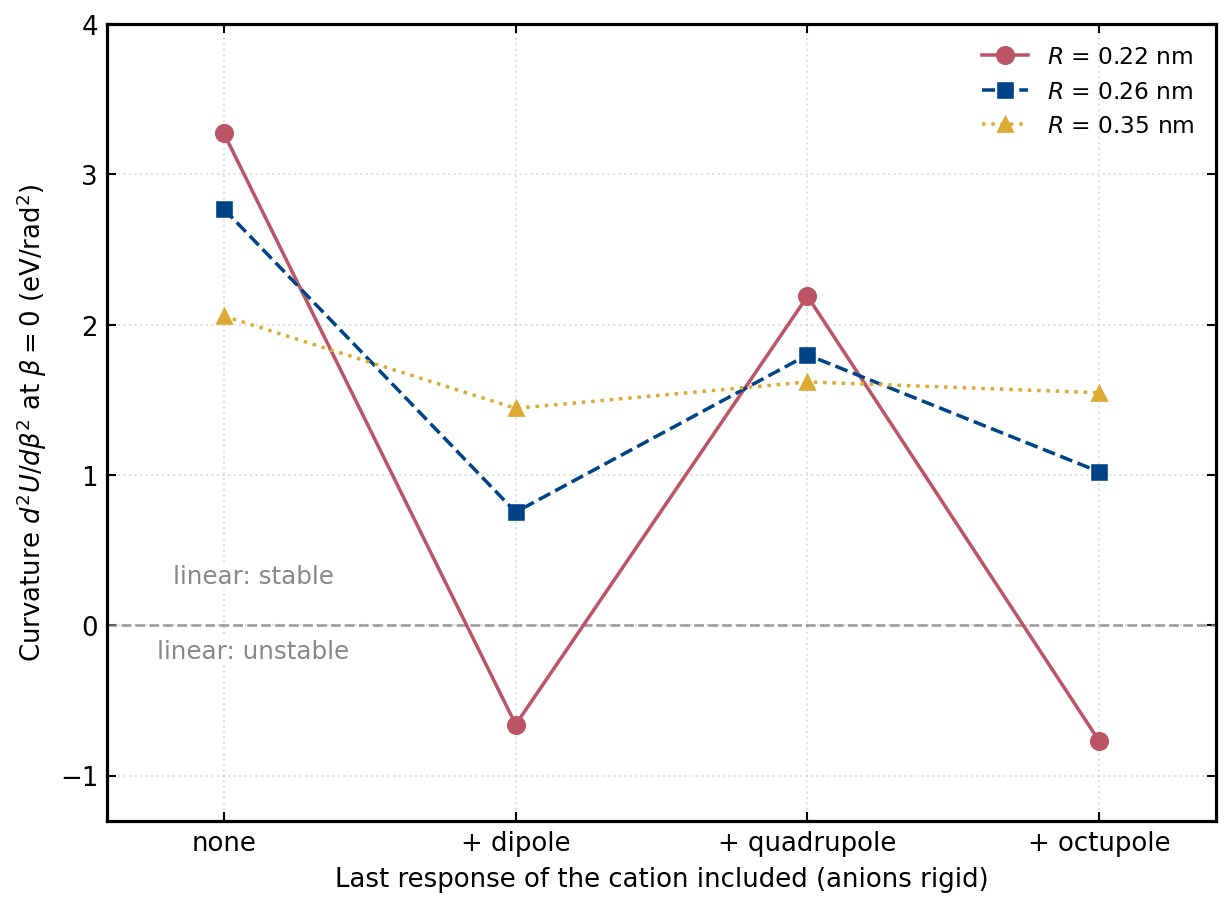

**Examiner:** A doubly charged cation sits between two anions of charge $-e$, each at fixed distance $R$. The cation's polarisabilities are close to Hartree–Fock values for free Ba²⁺, and its response is expanded in point multipoles. Each bond tilts by $\beta$ from the linear axis. Why do the lines zigzag?

**Student:** The successive responses favour different shapes. In the linear molecule the two anion fields cancel at the cation's centre. Bending exposes a net field, so the induced dipole lowers the curvature. The field gradients, however, add in the linear shape and partly cancel on bending, so the quadrupole raises it again. The octupole behaves like the dipole: it contributes nothing when the molecule is linear and gains energy when it bends.

**Examiner:** Suppose you need to know whether the linear shape is stable at 0.22 nm. Which responses would you put in your model?

**Student:** The dipole alone. The second and fourth red points are almost level, so the higher terms hardly matter.

**Examiner:** Follow the red line from one of those points to the other.

**Student:** It climbs by nearly 3 eV/rad², crosses zero, and drops by about as much. So the higher terms matter a great deal; two of them happen to cancel. Had I stopped at the quadrupole, I would have reported the opposite stability. I should judge the expansion by its latest step, and here the steps have stopped shrinking.

**Examiner:** One can avoid the expansion by placing the Hartree–Fock ion between two bare point charges. Three basis sets give between about $+0.3$ and $+0.6$ eV/rad², not yet converged.

**Student:** Then those two level points agree with each other and both have the wrong sign for this arrangement.

**Examiner:** Now a design decision. Your simulation code keeps the cation's dipole and quadrupole. It may use them only where the omitted octupole would change the curvature by at most 0.2 eV/rad². At shorter distances it must call an explicit electronic calculation. Where do you put the switch?

**Student:** The omitted octupole is the last segment of each line. Blue fails: its drop there is about four times the limit. Yellow passes. The switch lies between them, and I can find it from the distance dependence. The octupole responds to the second derivative of the field, which varies as $R^{-4}$. The energy is quadratic in that, so the term varies as $R^{-8}$. To reduce the blue drop by a factor of four I need

$$R = 0.26\ \text{nm}\times 4^{1/8} \approx 0.31\ \text{nm}.$$

**Examiner:** Test that scaling on the figure before you build it in.

**Student:** From blue to yellow the term should shrink by $(0.26/0.35)^8\approx0.09$. That predicts a final yellow drop of about 0.07 eV/rad², less than the height of a marker. The last two triangles fit that.

**Examiner:** What would a limit four times stricter cost you?

**Student:** Another factor of $4^{1/8}$, about 1.19, which moves the switch to roughly 0.37 nm. Even the yellow distance would then be too short, though only just.

**Examiner:** Would you keep 0.31 nm if the anions could polarise?

**Student:** No. Their induced dipoles change the field and all its derivatives at the cation, so the octupole step itself would change. I would recalculate that step with the anion response switched on and apply the same limit.

**Examiner:** The caution is justified. At 0.22 nm, with the octupole included, a rough fluoride polarisability takes the curvature from about $-0.8$ to about $-6$ eV/rad². So what do you enter for the rigid-anion code?

**Student:** A switch at 0.31 nm: dipole and quadrupole above it, explicit electrons below. For the three distances drawn, only the yellow one runs on the cheap model.